**Band-energy surface energy of a semi-infinite crystal: simple cubic s band, (001) face**

**1. Premises and conventions**

I take a simple cubic lattice of constant a with one orthonormal s orbital per site. Every site, in the surface layers too, has energy 0. Nearest neighbours are coupled by a hopping −t with t > 0, and all other couplings vanish. The electrons are independent, there are two spin states per orbital, and the temperature is zero. The atoms stay at their bulk positions. "Surface energy" here means the band-energy part alone, written γ.

I cut a slab of L layers with two (001) faces. In the plane it is periodic, and the surface cell has area A = a². The bulk acts as a reservoir of electrons at the Fermi level E_F. An electron taken from it costs E_F, so the quantity to compare is the grand potential. Per surface cell of the slab it is

Ω_L = 2 ∫ (E − E_F) n_L(E) dE, integrated from −∞ to E_F,

where n_L is the density of states per spin and per surface cell. Let Ω_b be the same quantity per atom of the infinite crystal. The two faces are equivalent, so

2γA = lim (L → ∞) [Ω_L − L Ω_b].

Write Δn(E) for the excess density of states per spin, per surface cell and per face. Then

γA = 2 ∫ (E − E_F) Δn(E) dE, from −∞ to E_F.

Let ΔN(E) be the integral of Δn from −∞ to E. I integrate by parts. The boundary term vanishes at E_F because of the factor E − E_F, and below the band because ΔN = 0 there. Hence

γA = −2 ∫ ΔN(E) dE, from −∞ to E_F.

This form needs the excess number of states and no derivative of it.

**2. From the slab to chains**

The slab is periodic in the plane, so I form Bloch sums in each layer with phases x = k_x a and y = k_y a. The in-plane hops give each Bloch sum the energy

ε∥ = −2t (cos x + cos y),

and the hop to the next layer keeps x and y and has amplitude −t. For each k∥ the slab is therefore an open chain of L sites with site energy ε∥ and hopping −t. If ω(μ) is the excess grand potential per end of a chain with site energy 0 and reservoir level μ, then

γA = ⟨ω(E_F − ε∥)⟩,

where ⟨…⟩ is the uniform average over x and y from −π to π. What remains is one chain.

**3. The chain determinant and the surface Green function**

Let H be the Hamiltonian of an open chain of N sites with site energy 0, and let D_N(z) = det(z − H). Expanding along the last row gives

D_N = z D_(N−1) − t² D_(N−2), with D_0 = 1 and D_1 = z.

For z outside the real interval from −2t to 2t I write z = t(q + 1/q). The two solutions for q have product 1. They lie on the unit circle only if z = 2t cos θ, which is excluded, so one of them satisfies |q| < 1, and I take that one. The recursion is solved by

D_N = t^N [q^(−N−1) − q^(N+1)] / (q^(−1) − q).

Indeed both q^(−N) t^N and q^N t^N satisfy the recursion, and the formula gives D_0 = 1 and D_1 = t(q + 1/q) = z.

The end-site element of the Green function (z − H)^(−1) is a cofactor divided by the determinant, D_(N−1)/D_N. For N → ∞ the terms with positive powers of q drop out, and the surface Green function is

g_s = q/t.

Putting q = t g_s into z = t(q + 1/q) gives t² g_s² − z g_s + 1 = 0, so

g_s(z) = [z − √(z² − 4t²)] / (2t²).

The root stands for √(z − 2t) √(z + 2t) with principal values. It behaves as z at large |z|, so g_s → 1/z there, as |q| < 1 demands.

**4. The excess from all layers**

The trace of the Green function is the logarithmic derivative of the determinant. From the formula for D_N,

ln D_N = N ln(t/q) − ln(1 − q²) + ln(1 − q^(2N+2)).

The first term is proportional to N and is the bulk part. The last vanishes for N → ∞. The middle one does not depend on N and belongs to the two ends together. Per end, the excess trace is

ΔG(z) = −(1/2) d/dz ln(1 − t² g_s²).

The excess density is Δn = −(1/π) Im ΔG(E + i0). Integrating over E from below the band, where q is real and the logarithm is real, I get

ΔN(E) = (1/2π) arg[1 − t² g_s(E + i0)²].

The branch of the argument is fixed: |q| < 1 off the real interval keeps the real part of 1 − q² positive, so the argument stays between −π/2 and π/2.

Inside the band I set E = 2t cos θ with 0 < θ < π. A retarded Green function has a negative imaginary part on its diagonal, so t g_s = e^(−iθ). Then

1 − e^(−2iθ) = 2 sin θ · e^(i(π/2 − θ)),

and since π/2 − θ = arcsin(E/2t),

ΔN(E) = (1/2π) arcsin(E/2t) for |E| < 2t.

Outside the band q is real, and ΔN = 0.

So ΔN jumps from 0 to −1/4 at the lower edge, rises to +1/4 at the upper edge and returns to 0. As a density this reads

Δn(E) = 1/[2π √(4t² − E²)] − (1/4) δ(E + 2t) − (1/4) δ(E − 2t).

The delta functions at the band edges belong to the result. At half filling the lower one contributes 2(−2t)(−1/4) = t to the surface energy.

**5. Why the limit may be taken under the integral**

The zeros of D_N are at q = e^(iφ) with sin[(N+1)φ] = 0 and sin φ ≠ 0, so the levels are 2t cos[jπ/(N+1)] with j = 1, …, N. A level lies below E = 2t cos θ if j > (N+1)θ/π. With u = (N+1)θ/π, the number of such levels is N − floor(u). Divided by N this tends to 1 − θ/π, the bulk count per site. The excess count of the finite chain is therefore

M_N = N − floor(u) − N(1 − θ/π) = [u − floor(u)] − θ/π.

It lies between −1 and 1. As N grows, the fractional part u − floor(u) runs through its period ever faster in θ. Integrated against a fixed integrable weight, it can be replaced by its mean, 1/2. This gives 1/2 − θ/π for both ends, or 1/4 − θ/2π = (1/2π) arcsin(E/2t) per end, in agreement with the Green function. Because |M_N| ≤ 1 on a band of width 4t, the energy integral is bounded for all k∥ alike, and by dominated convergence the limit may also be taken inside the average over k∥.

**6. Surface energy of one chain end**

For |μ| < 2t,

ω(μ) = −2 ∫ ΔN dE = −(1/π) ∫ arcsin(E/2t) dE, from −2t to μ.

An antiderivative of arcsin(E/2t) is E arcsin(E/2t) + √(4t² − E²). Its value at E = −2t is (−2t)(−π/2) = πt. Hence

ω(μ) = t − (1/π) [μ arcsin(μ/2t) + √(4t² − μ²)].

For μ ≤ −2t the chain is empty and ω = 0. At μ = 2t the bracket equals πt, so ω = 0 again, and it stays 0 above because ΔN = 0 there. A completely filled chain, like an empty one, has no band-energy surface term.

At half filling μ = 0, and

ω(0) = t (1 − 2/π) per end, both spins included.

I check this with a finite chain. For even N, filling the N/2 lowest levels twice gives, by the sum of a cosine series,

E_N = 2t − 2t / sin[π/(2(N+1))].

The bulk energy per site is −4t/π. Since 1/sin h = 1/h + O(h), E_N + 4tN/π tends to 2t − 4t/π, which is twice t(1 − 2/π), as two ends require.

A second check concerns the meaning of Δn. The local density of states on the end site is −(1/π) Im g_s = √(4t² − E²)/(2πt²). If I used its difference from the bulk density in place of Δn, the half-filled chain would give −8t/(3π) + 4t/π = 4t/(3π), or 0.424 t. The correct value is 0.363 t. The sum over all layers is needed, and the logarithm in section 4 performs it.

The plot below shows ω/t against μ/2t for one chain end, from the full excess Δn and from the end-site density alone. The end site alone gives too large a surface energy around half filling and too small a one near the band edges. Both curves vanish for an empty and for a completely filled chain, so a correct zero there does not test the choice of Δn.

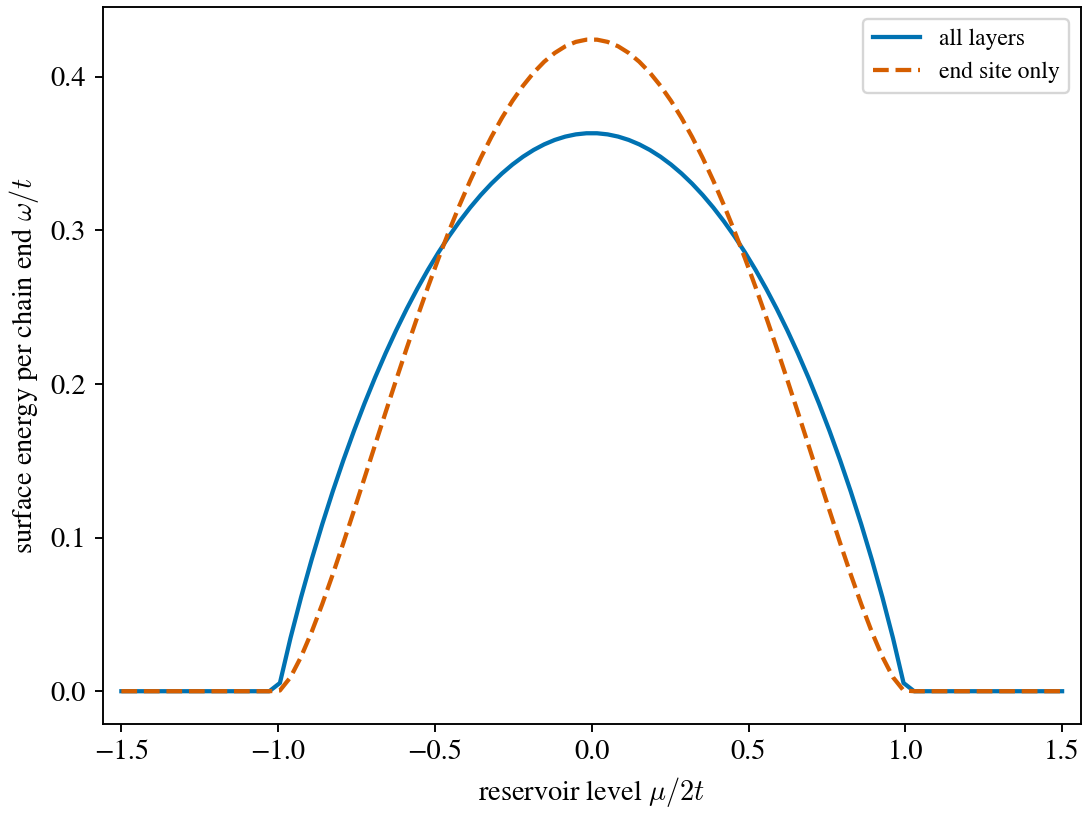

**7. The (001) face**

I now set E_F = 0. The bulk band −2t(cos x + cos y + cos k_z a) changes sign when π is added to all three phases, so E_F = 0 is half filling. The chain at k∥ sees

μ = −ε∥ = 2ts, with s = cos x + cos y.

With ω(2ts) = t w(s), section 6 gives

w(s) = 1 − (2/π) [s arcsin s + √(1 − s²)] for |s| < 1, and w(s) = 0 otherwise.

Thus

γa² = C t, with C = ⟨w(cos x + cos y)⟩.

The excess number of electrons per surface cell is 2⟨ΔN⟩. For each chain ΔN is odd in s, and the shift x → x + π, y → y + π reverses s without changing the average. The excess number is therefore zero. The face is neutral as a whole, and γa² is also the excess band energy itself.

To do the average I put x = X + Y and y = X − Y. This maps the uniform distribution of the phases X and Y onto the uniform distribution of x and y, and it gives s = 2 cos X cos Y. Since w is even, all four quadrants of each period contribute alike, and X and Y may be restricted to the interval from 0 to π/2:

C = (4/π²) ∫ dX ∫ dY w(2 cos X cos Y).

For X > π/3 the argument stays below 1, and Y runs over its whole interval. For X < π/3 part of the Y interval has s > 1 and contributes nothing. There I use s itself as the variable, with |dY| = ds/√(4cos²X − s²) and s from 0 to 1. So C = (4/π²)(I₁ + I₂), where

I₁ = ∫ dX ∫ ds w(s)/√(4cos²X − s²), with X from 0 to π/3 and s from 0 to 1,

I₂ = ∫ dX ∫ dY w(2 cos X cos Y), with X from π/3 to π/2 and Y from 0 to π/2.

The same steps with w replaced by 1 for |s| < 1 give the fraction f of k∥ points whose chains are partly filled. The inner integral in I₁ becomes arcsin[1/(2 cos X)], and the second region has area π²/12, so

f = 1/3 + (4/π²) ∫ arcsin[1/(2 cos X)] dX, with X from 0 to π/3.

Since dw/ds = −(2/π) arcsin s, w falls from its maximum 1 − 2/π at s = 0 to zero at |s| = 1. It follows that C < f (1 − 2/π).

**8. Numerical illustration**

I take a model s-band metal film with a (001) face, an assumed hopping t = 0.5 eV and an assumed lattice constant a = 0.3 nm. The band is half filled, E_F = 0.

- Fraction of partly filled chains: f = 0.630.
- Average over k∥: C = (4/π²)(0.175 + 0.251) = 0.173.
- Bound from section 7: f (1 − 2/π) = 0.229, which is larger than C, as it must be.
- Surface energy per surface cell: γa² = C t = 86.3 meV.
- Surface energy per area: γ = C t/a² = 0.959 eV/nm² = 0.154 J/m².

For comparison, a single half-filled chain end with the same t costs 182 meV. The face costs less per surface cell because the filled and empty chains contribute nothing and the partly filled ones contribute at most this amount.